# Cosine law of double diffraction at an EUV mask

**Conventions.** Time factor $e^{-i\omega t}$. The axis $z$ points up, away from the mirror. The mirror plane is $z=0$, the grating plane is $z=d>0$, with vacuum between and above. The lines run along $y$, the plane of incidence is $xz$, and the electric field points along $y$, so one scalar field suffices. All pitches are measured on the mask.

**Model.**

- The grating has pitch $p$ and no thickness. Each passage, down or up, multiplies the field by the same function $t(x)=\sum_m F_m e^{imKx}$, with $K=2\pi/p$.
- The grating reflects nothing.
- The mirror multiplies every plane wave by the same complex number $r$.

With $k=2\pi/\lambda$ and angle of incidence $\theta$,

$$k_{x,m}=k\sin\theta+mK,\qquad k_{z,m}=\sqrt{k^2-k_{x,m}^2},$$

where the root has $\mathrm{Re}\,k_{z,m}\ge0$ and $\mathrm{Im}\,k_{z,m}\ge 0$.

## Problem 1: two passages

A wave $e^{ik_{x,0}x-ik_{z,0}(z-d)}$ falls on the grating. Find the amplitude $R_n$ of the upward order $n$ just above the grating.

**Solution.** Follow the field in four steps.

1. Below the grating the downward field is $\sum_m F_m e^{ik_{x,m}x-ik_{z,m}(z-d)}$.
2. At $z=0$ order $m$ has gained the factor $e^{ik_{z,m}d}$. The mirror supplies $r$.
3. The way up supplies a second factor $e^{ik_{z,m}d}$. The field arriving at the grating from below is
$$B(x)=r\sum_m F_m e^{2ik_{z,m}d}e^{ik_{x,m}x}.$$
4. The second passage multiplies $B$ by $t(x)$. Harmonic $n-m$ of $t$ carries order $m$ into order $n$.

Hence

$$R_n=r\sum_m F_{n-m}F_m\,e^{2ik_{z,m}d}.$$

The grating sends nothing back down, so the sum contains every path.

## Problem 2: weak grating

Let $t(x)=F_0+\varepsilon s(x)$, where $s$ has zero mean and finite mean square. Find $R_n$ for $n\neq0$ to first order in $\varepsilon$.

**Solution.** Now $F_m=\varepsilon s_m$ for $m\ne0$. Two terms of the sum contain $F_0$:

- $m=n$: diffraction on the way down, then a round trip with $k_{z,n}$;
- $m=0$: a round trip with $k_{z,0}$, then diffraction on the way up.

Every other term has two factors $\varepsilon$. Since $|e^{2ik_{z,m}d}|\le1$, the Cauchy–Schwarz inequality and Parseval's theorem bound their sum by

$$|r|\,\varepsilon^2\sum_m|s_m||s_{n-m}|\le|r|\,\varepsilon^2\,\overline{|s|^2}.$$

To first order, therefore,

$$R_n=rF_0F_n\left(e^{2ik_{z,n}d}+e^{2ik_{z,0}d}\right).$$

Take out the mean phase $e^{i(k_{z,n}+k_{z,0})d}$. The bracket leaves $e^{i\delta}+e^{-i\delta}=2\cos\delta$ with $\delta=(k_{z,n}-k_{z,0})d$. For $n=1$:

$$\boxed{R_1=2rF_0F_1\cos\big[(k_{z,1}-k_{z,0})d\big]\,e^{i(k_{z,1}+k_{z,0})d}}$$

## Problem 3: zeros of the order

Let $k_{z,0}$ and $k_{z,1}$ be real and different, and $rF_0F_1\neq0$. At which heights does the first-order expression for $R_1$ vanish?

**Solution.** The cosine must vanish:

$$|k_{z,1}-k_{z,0}|\,d=(2q+1)\frac{\pi}{2},\qquad q=0,1,2,\dots$$

The smallest height belongs to $q=0$:

$$d_0=\frac{\pi}{2|k_{z,1}-k_{z,0}|}.$$

The two paths differ in phase by $2(k_{z,1}-k_{z,0})d$. At $d_0$ this difference has magnitude $\pi$, and two contributions of equal magnitude cancel.

## Problem 4: equal lines and spaces

Lines of width $p/2$, centred at $x=0$, transmit the amplitude $\tau$. The spaces transmit 1. Find $F_m$, and show that the cosine law then holds in this model without the assumption of a weak grating.

**Solution.** Write $t=1-(1-\tau)w(x)$, where $w=1$ on the lines and 0 elsewhere. Integration over one pitch gives

$$F_0=\frac{1+\tau}{2},\qquad F_m=-(1-\tau)\frac{\sin(m\pi/2)}{m\pi}\quad(m\neq0).$$

So $F_{1}=F_{-1}=-(1-\tau)/\pi$, and $F_m=0$ for every even $m\ne0$.

Take $n$ odd in the sum of Problem 1. The indices $m$ and $n-m$ add up to an odd number, so one of them is even. The product $F_{n-m}F_m$ vanishes unless that even index is 0. The terms $m=0$ and $m=n$ remain, and these are the two terms of Problem 2. For odd orders the law thus holds at any $\tau$, and its zeros are zeros of the full model amplitude.

## Problem 5: a plane fixed, a pitch varied

A model mask has equal lines and spaces of pitch 128 nm. The wavelength is 13.5 nm and $\theta=$ 6°. The mirror is represented by one plane at an assumed distance $d=$ 80 nm below the grating.

(a) Find the cosine factor $C_1=\cos[(k_{z,1}-k_{z,0})d]$.

(b) The pitch is reduced while the plane stays fixed. At which pitch does order $+1$ first vanish?

**Solution.** (a) The direction cosines along $z$ are

- $k_{z,0}/k=\cos\theta=$ 0.99452,
- $k_{z,1}/k=\sqrt{1-(\sin\theta+\lambda/p)^2}=$ 0.97770.

This gives $|k_{z,1}-k_{z,0}|d=$ 0.626 rad and $C_1=$ 0.810.

(b) For $\theta>0$ a smaller pitch raises $k_{x,1}=k\sin\theta+2\pi/p$ and lowers $k_{z,1}$. The difference $k_{z,0}-k_{z,1}$ grows steadily from zero, which is its limit at infinite pitch. The first zero is reached at $k_{z,1}=k_{z,0}-\pi/(2d)$, provided the right side is positive, as it is here. Solve for $k_{x,1}$, then for $p$:

$$p_0=\frac{2\pi}{\sqrt{k^2-\left(k_{z,0}-\dfrac{\pi}{2d}\right)^2}-k\sin\theta}.$$

The result is $p_0=$ 67.3 nm.

## Problem 6: 64 nm pitch with the same plane

Keep the wavelength, the angle and the plane of Problem 5, and set the pitch to 64 nm, again with equal lines and spaces. Assume $\tau=$ 0.7 and $r=$ 0.8, both real. Find the amplitudes of orders $+1$ and $-1$, and the height at which order $+1$ would first vanish.

**Solution.** Problem 4 gives $F_0=$ 0.850 and $F_1=F_{-1}=$ −0.0955. The law for $n=\pm1$ then yields:

| Quantity | Order $+1$ | Order $-1$ |
|---|---:|---:|
| $k_{z,n}/k$ | 0.94894 | 0.99432 |
| $\lvert k_{z,n}-k_{z,0}\rvert d$ in rad | 1.70 | 0.00743 |
| $C_n$ | −0.126 | 1.00 |
| $\lvert R_n\rvert$ | 0.0164 | 0.130 |

**Order $+1$.** The pitch lies below $p_0$, so the phase has passed $\pi/2$ and $C_1$ is negative. At 128 nm it was positive. The intensity of the order is the fraction $C_1^2=$ 0.0159 of the value that the two paths would give in phase. By Problem 3 the first zero at this pitch lies at

$$d_0=\frac{\pi}{2|k_{z,1}-k_{z,0}|},$$

that is, at 74.0 nm. The plane would have to lie 5.96 nm closer to the grating.

**Order $-1$.** Its two paths have equal phase when $k_{z,-1}=k_{z,0}$. With a nonzero grating vector this requires $k_{x,-1}=-k_{x,0}$, hence $p=\lambda/(2\sin\theta)=$ 64.6 nm. The pitch of 64 nm is close to this value, and $C_{-1}$ falls short of 1 by 2.8 × 10⁻⁵.

**Balance of the orders.** Since $F_1=F_{-1}$, the common factors cancel:

$$\frac{|R_1|}{|R_{-1}|}=\frac{|C_1|}{|C_{-1}|}.$$

The ratio is 0.126. A line that is symmetric about its centre thus yields unequal first orders in this model: oblique incidence gives them different $k_z$, and the distance to the plane turns that difference into different cosine factors.

The cosine factor $C_n$ of the two first orders is plotted against the pitch, with the wavelength of 13.5 nm, the angle of 6° and the distance $d=$ 80 nm held fixed. Order $+1$ crosses zero at $p_0=$ 67.3 nm and is negative at the smaller pitches shown, while order $-1$ stays close to 1 throughout.

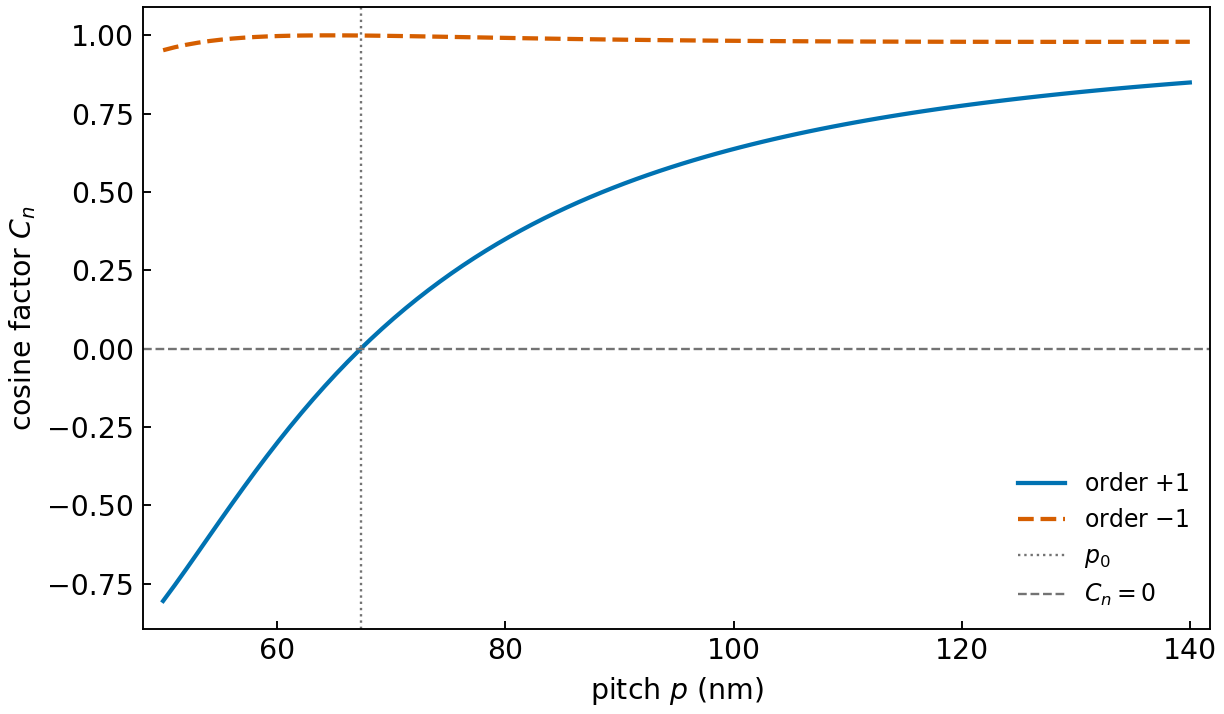

